# Onset of thermal and free-carrier self-pulsation

## Model

One mode of a silicon ring diode, with resonance $\omega_r$ and constant half-linewidth $\Gamma=\omega_L/2Q$, is driven at constant power by a laser of frequency $\omega_L$. Define the detuning

$$x=\frac{\omega_r-\omega_L}{\Gamma}.$$

A blue shift of the resonance raises $x$. For $x<0$ the laser lies on the blue side of the resonance.

The field amplitude obeys $\dot A=-\Gamma(1+ix)A+S$, with constant drive $S$. Cavity decay is taken as instantaneous: set $\dot A=0$. Absorption is linear, so the absorbed power is $P_0L(x)$, with $P_0$ its value on resonance and

$$L(x)=\frac1{1+x^2},\qquad L'(x)=\frac{-2x}{(1+x^2)^2}.$$

Each absorbed photon yields $\eta$ carrier pairs in a volume $V$. The pair density $N$ and the temperature rise $\Theta$ each relax with one time constant:

$$\dot N=-\frac{N}{\tau_c}+\frac{\eta P_0L}{\hbar\omega_LV},\qquad \tau_t\dot\Theta=-\Theta+R_{\rm th}P_0L .$$

Here $R_{\rm th}$ is the steady temperature rise per absorbed power. The diode bias sets the carrier lifetime $\tau_c$. Take $\tau_c<\tau_t$.

The mode index changes by $\delta n=\beta\Theta-\sigma N$, with $\beta,\sigma>0$. The resonance moves by $-\omega_L\,\delta n/n_g$, where $n_g$ is the group index. In units of $\Gamma$ the blue shift is $u=2Q\sigma N/n_g$ and the red shift is $w=2Q\beta\Theta/n_g$. With $a=1/\tau_c$, $b=1/\tau_t$ and the cold detuning $x_0$,

$$\dot u=a\,[p_cL(x)-u],\qquad \dot w=b\,[p_tL(x)-w],\qquad x=x_0+u-w. \tag{1}$$

The strengths are $p_c=k_c\tau_cP_0$ and $p_t=k_t\tau_tP_0$, where

$$k_c=\frac{2Q\sigma\eta}{n_g\hbar\omega_LV},\qquad k_t=\frac{2Q\beta R_{\rm th}}{n_g\tau_t}. \tag{2}$$

Abbreviate

$$G=ap_c-bp_t,\qquad \Delta=p_c-p_t .$$

A steady state has $u=p_cL(x_s)$ and $w=p_tL(x_s)$, so

$$x_0=x_s-\Delta\,L(x_s). \tag{3}$$

Write $s=L'(x_s)$ for the slope there.

## Result

The steady state loses stability to oscillation when

$$L'(x_s)\left(\frac{p_c}{\tau_c}-\frac{p_t}{\tau_t}\right)>\frac1{\tau_c}+\frac1{\tau_t} \tag{4}$$

while

$$L'(x_s)\,(p_c-p_t)<1. \tag{5}$$

At onset (4) is an equality, and the angular frequency $\Omega$ is given by

$$\Omega^2=\frac{1-L'(x_s)(p_c-p_t)}{\tau_c\tau_t}. \tag{6}$$

## Route 1: eigenvalues of the linearised flow

**Linearise.** Displace the shifts by $\delta u$ and $\delta w$. To first order $\delta L=s(\delta u-\delta w)$, and (1) gives

$$\frac{d}{dt}\begin{pmatrix}\delta u\\ \delta w\end{pmatrix}=J\begin{pmatrix}\delta u\\ \delta w\end{pmatrix},\qquad J=\begin{pmatrix}a(p_cs-1)&-ap_cs\\ bp_ts&-b(p_ts+1)\end{pmatrix}.$$

**Invariants.** The trace is

$$T=a(p_cs-1)-b(p_ts+1)=sG-(a+b).$$

In the determinant the terms in $s^2$ cancel:

$$D=ab\left[p_cp_ts^2-(p_cs-1)(p_ts+1)\right]=ab\,(1-s\Delta).$$

**Roots.** Solutions proportional to $e^{\mu t}$ require $\mu^2-T\mu+D=0$, so

$$\mu_\pm=\frac T2\pm\sqrt{\frac{T^2}{4}-D}.$$

The roots have sum $T$ and product $D$. When neither has zero real part, Lyapunov's linearisation theorem carries their stability verdict over to (1).

- $D<0$: real roots of opposite sign. The state is a saddle, and a small disturbance runs away without oscillating.
- $D>0$, $T<0$: both real parts are negative. The state is stable.
- $D>0$, $T>0$: both real parts are positive. The state repels.

**Two ways to lose stability.** A real root passes through zero at $D=0$. By (3), $dx_0/dx_s=1-s\Delta$, so this is where the steady response $x_s(x_0)$ has a vertical tangent.

A complex pair crosses the imaginary axis at $T=0$ with $D>0$. Near this crossing $T^2<4D$, and

$$\delta x\propto e^{Tt/2}\cos\!\left(\sqrt{D-T^2/4}\;t+\varphi\right).$$

The oscillation grows for $T>0$, which is (4). The requirement $D>0$ is (5). At $T=0$ the squared frequency is $D$, which is (6).

## Route 2: energy balance of a nonlinear oscillator

**Eliminate the two shifts.** Keep the full function $L(x)$. Write (1) as

$$(\partial_t+a)u=ap_cL,\qquad(\partial_t+b)w=bp_tL .$$

Apply $(\partial_t+a)(\partial_t+b)$ to $x-x_0=u-w$. The two factors commute, so

$$\ddot x+(a+b)\dot x+ab(x-x_0)=ap_c(\partial_t+b)L-bp_t(\partial_t+a)L .$$

Since $\partial_tL=L'(x)\dot x$, the right side is $GL'(x)\dot x+ab\Delta L(x)$. This gives a Liénard equation,

$$\ddot x+f(x)\,\dot x+U'(x)=0, \tag{7}$$

with friction and potential

$$f(x)=a+b-GL'(x),\qquad U(x)=ab\left[\tfrac12(x-x_0)^2-\Delta\arctan x\right].$$

From (1), $\dot x=-au+bw+GL(x)$. Given $x$ and $\dot x$, this and $u-w=x-x_0$ fix $u$ and $w$ uniquely, because $a\ne b$. Hence (7) is equivalent to (1).

**Energy.** Define $E=\tfrac12\dot x^2+U(x)$. Multiplying (7) by $\dot x$ gives

$$\dot E=-f(x)\,\dot x^2. \tag{8}$$

**Restoring force.** The equilibria $U'(x_s)=0$ are the solutions of (3). The curvature there is

$$U''(x_s)=ab\,(1-s\Delta).$$

Suppose $U''(x_s)<0$. At any nearby turning point, $\dot x=0$ and the acceleration $-U'$ points away from $x_s$. The motion cannot turn back, whatever the friction. Small oscillations therefore need a well, and positive curvature is (5).

**Sign of the friction.** In a well, $E-U(x_s)$ is positive near the equilibrium and vanishes at it.

- If $f(x_s)>0$, then $f>0$ in a neighbourhood, and by (8) $E$ cannot rise there. The sole nearby motion with $\dot x\equiv0$ is the equilibrium. By LaSalle's invariance principle the equilibrium attracts.
- If $f(x_s)<0$, reverse time. This flips the sign of $f$ in (7), so the equilibrium attracts in reversed time. In forward time it repels, and small motions gain energy.

The condition $f(x_s)<0$ reads $sG>a+b$, which is (4).

**Frequency and growth.** For small amplitude $\xi$ and weak friction, the motion in the well is $x-x_s=\xi\cos(\Omega t+\varphi)$ with $\Omega^2=U''(x_s)$. This is (6). Over one period,

$$\langle\dot x^2\rangle=\tfrac12\Omega^2\xi^2=E-U(x_s).$$

Averaging (8) then gives $\dot\xi=-\tfrac12f(x_s)\,\xi$. The growth rate equals the $T/2$ of Route 1.

## What each route assumes

**Both** use the premises of (1): one mode, instantaneous cavity decay, constant linewidth, linear absorption, shifts linear in $N$ and $\Theta$, and one relaxation time for each.

**Route 1** assumes infinitesimal disturbances and a continuously differentiable line shape. It uses $L$ through the single number $s$ and does not need $a\ne b$. Its stability verdict requires roots off the imaginary axis and concerns a neighbourhood of the steady state.

**Route 2** assumes that both shifts are driven by the same function $L(x)$ with constant rates, which permits the elimination. It needs $a\ne b$ for the equivalence with (1). Equations (7) and (8) hold at any amplitude. The stability verdict requires $f(x_s)\ne0$ and $U''(x_s)\ne0$. The averaged growth law further assumes small $\xi$ and $|f(x_s)|\ll\Omega$.

## Consequences for the ring diode

**Side of the resonance.** Conditions (4) and (5) read $sG>a+b$ and $s\Delta<1$. Subtract $b$ times the second from the first, then do the same with $a$ in place of $b$:

$$sp_c(a-b)>a,\qquad sp_t(a-b)>b .$$

Since $a>b$, both shifts must be present and $s>0$. The laser must lie on the blue side of the shifted resonance.

**Window of lifetimes.** At onset $s=(a+b)/G$, with $G=(k_c-k_t)P_0$. Equation (6) becomes

$$\Omega^2=ab\,\frac{ap_t-bp_c}{ap_c-bp_t}=\frac{k_t/\tau_c^2-k_c/\tau_t^2}{k_c-k_t}. \tag{9}$$

The onset frequency is thus the same at every power and detuning on the onset curve. An onset needs $G>0$ and $\Omega^2>0$, that is

$$\left(\frac{\tau_c}{\tau_t}\right)^2<\frac{k_t}{k_c}<1. \tag{10}$$

**Lowest threshold.** The slope $L'$ peaks at $x=-1/\sqrt3$ with the value $s_m=3\sqrt3/8$. By (3), a suitable $x_0$ places a steady state there. Within the window (10), the lowest onset power is

$$P_{\rm th}=\frac{8}{3\sqrt3}\,\frac{1/\tau_c+1/\tau_t}{k_c-k_t}. \tag{11}$$

For $P_0<P_{\rm th}$, $f(x)>0$ for all $x$. By (8), $E$ would then fall over any cycle, so no periodic motion of any amplitude exists.

**Bias.** Assume that the bias changes $\tau_c$ and leaves $k_c$, $k_t$ and $\tau_t$ fixed. A shorter lifetime then raises $P_{\rm th}$. At a power that sustains pulsation, the pulsation is removed at every detuning once

$$\tau_c<\tau_q=\left[s_m(k_c-k_t)P_0-\frac1{\tau_t}\right]^{-1}. \tag{12}$$

**Sustained pulsation.** Since $0<L\le1$, the flow (1) cannot leave the rectangle $0\le u\le p_c$, $0\le w\le p_t$. If $|\Delta|<1/s_m$, the right side of (3) increases strictly with $x_s$. The steady state is then unique and satisfies (5). If (4) also holds, it repels, and the Poincaré–Bendixson theorem gives a periodic orbit in the rectangle.

## Model ring

Take a wavelength of 1550 nm. The photon energy, 0.80 eV, lies below the silicon gap of 1.12 eV (compiled value, Wing 2021). The model assigns the linear absorption to states in the gap.

The following parameters and the lifetimes below are assumed, so the results are the model's.

| Parameter | Assumed value |
|---|---|
| $Q$ | 20000 |
| $n_g$ | 4 |
| $\beta$ | 2 × 10⁻⁴ K⁻¹ |
| $\sigma$ | 3 × 10⁻²¹ cm³ |
| $\eta$ | 0.5 |
| $V$ | 5 µm³ |
| $R_{\rm th}$ | 5 K/mW |
| $\tau_t$ | 1000 ns |

Equation (2) gives $k_c$ = 23.4 and $k_t$ = 0.0100, both in mW⁻¹ ns⁻¹. The window (10) requires $\tau_c$ below 20.7 ns. Equations (11) and (9) give:

| $\tau_c$ (ns) | $P_{\rm th}$ (mW) | $\Omega/2\pi$ (MHz) |
|---|---|---|
| 2 | 0.0330 | 1.64 |
| 1 | 0.0659 | 3.29 |
| 0.5 | 0.132 | 6.58 |

Now fix $\tau_c$ = 1 ns and $P_0$ = 0.1 mW. Then $p_c$ = 2.34 and $p_t$ = 1, so $|\Delta|<1/s_m$ and the steady state is unique.

Condition (4) holds for $x_s$ between −1.15 and −0.239. By (3), the ring pulsates with the laser between 7.29 and 8.35 GHz above the cold resonance. By (12), a bias that shortens the lifetime below 0.658 ns removes the pulsation at this power.

The plot below shows the power at which (4) becomes an equality against $x_s$, for the three tabulated lifetimes and for $\tau_q$, with $k_c$, $k_t$ and $\tau_t$ fixed. Condition (4) holds above each curve, and each has its minimum $P_{\rm th}$ at $x_s=-1/\sqrt3$. The line $P_0$ = 0.1 mW cuts the curve for $\tau_c$ = 1 ns at the marked edges of the pulsation range, only touches the curve for $\tau_q$ = 0.658 ns, and passes below the curve for 0.5 ns.

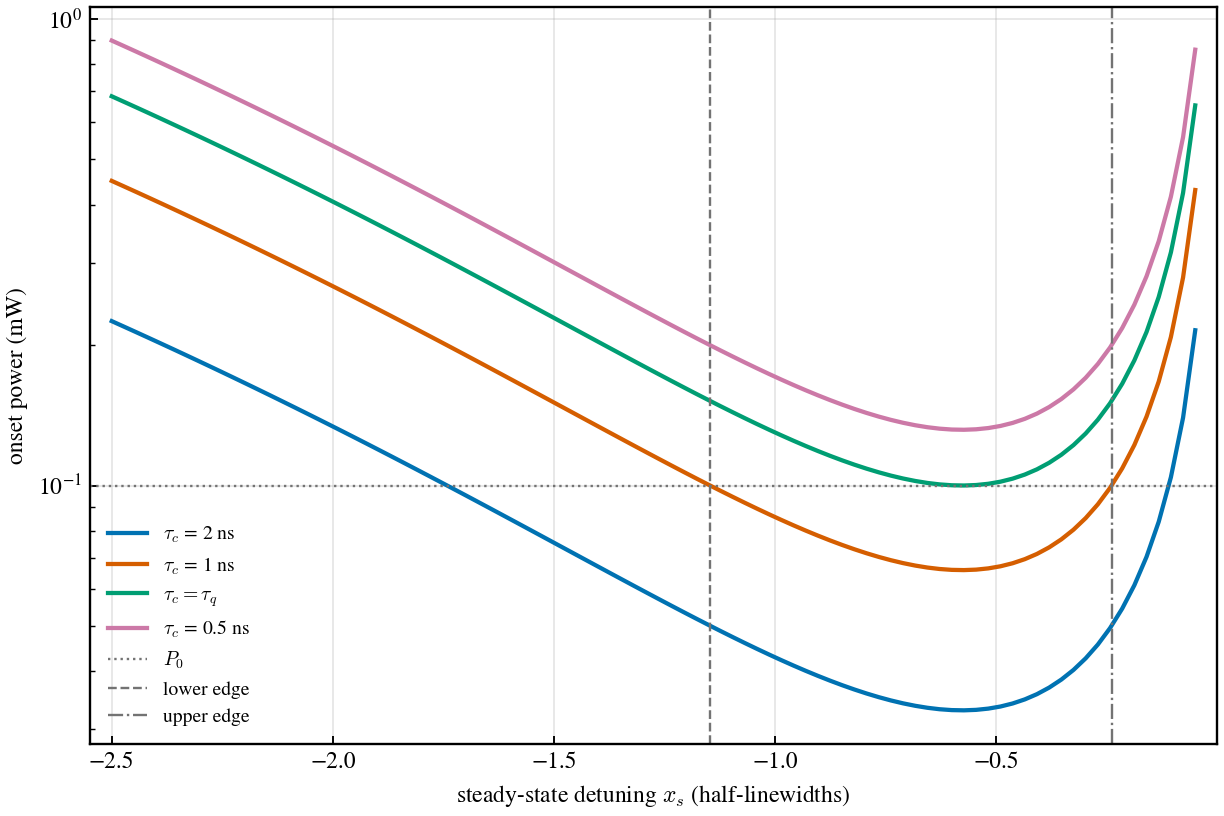

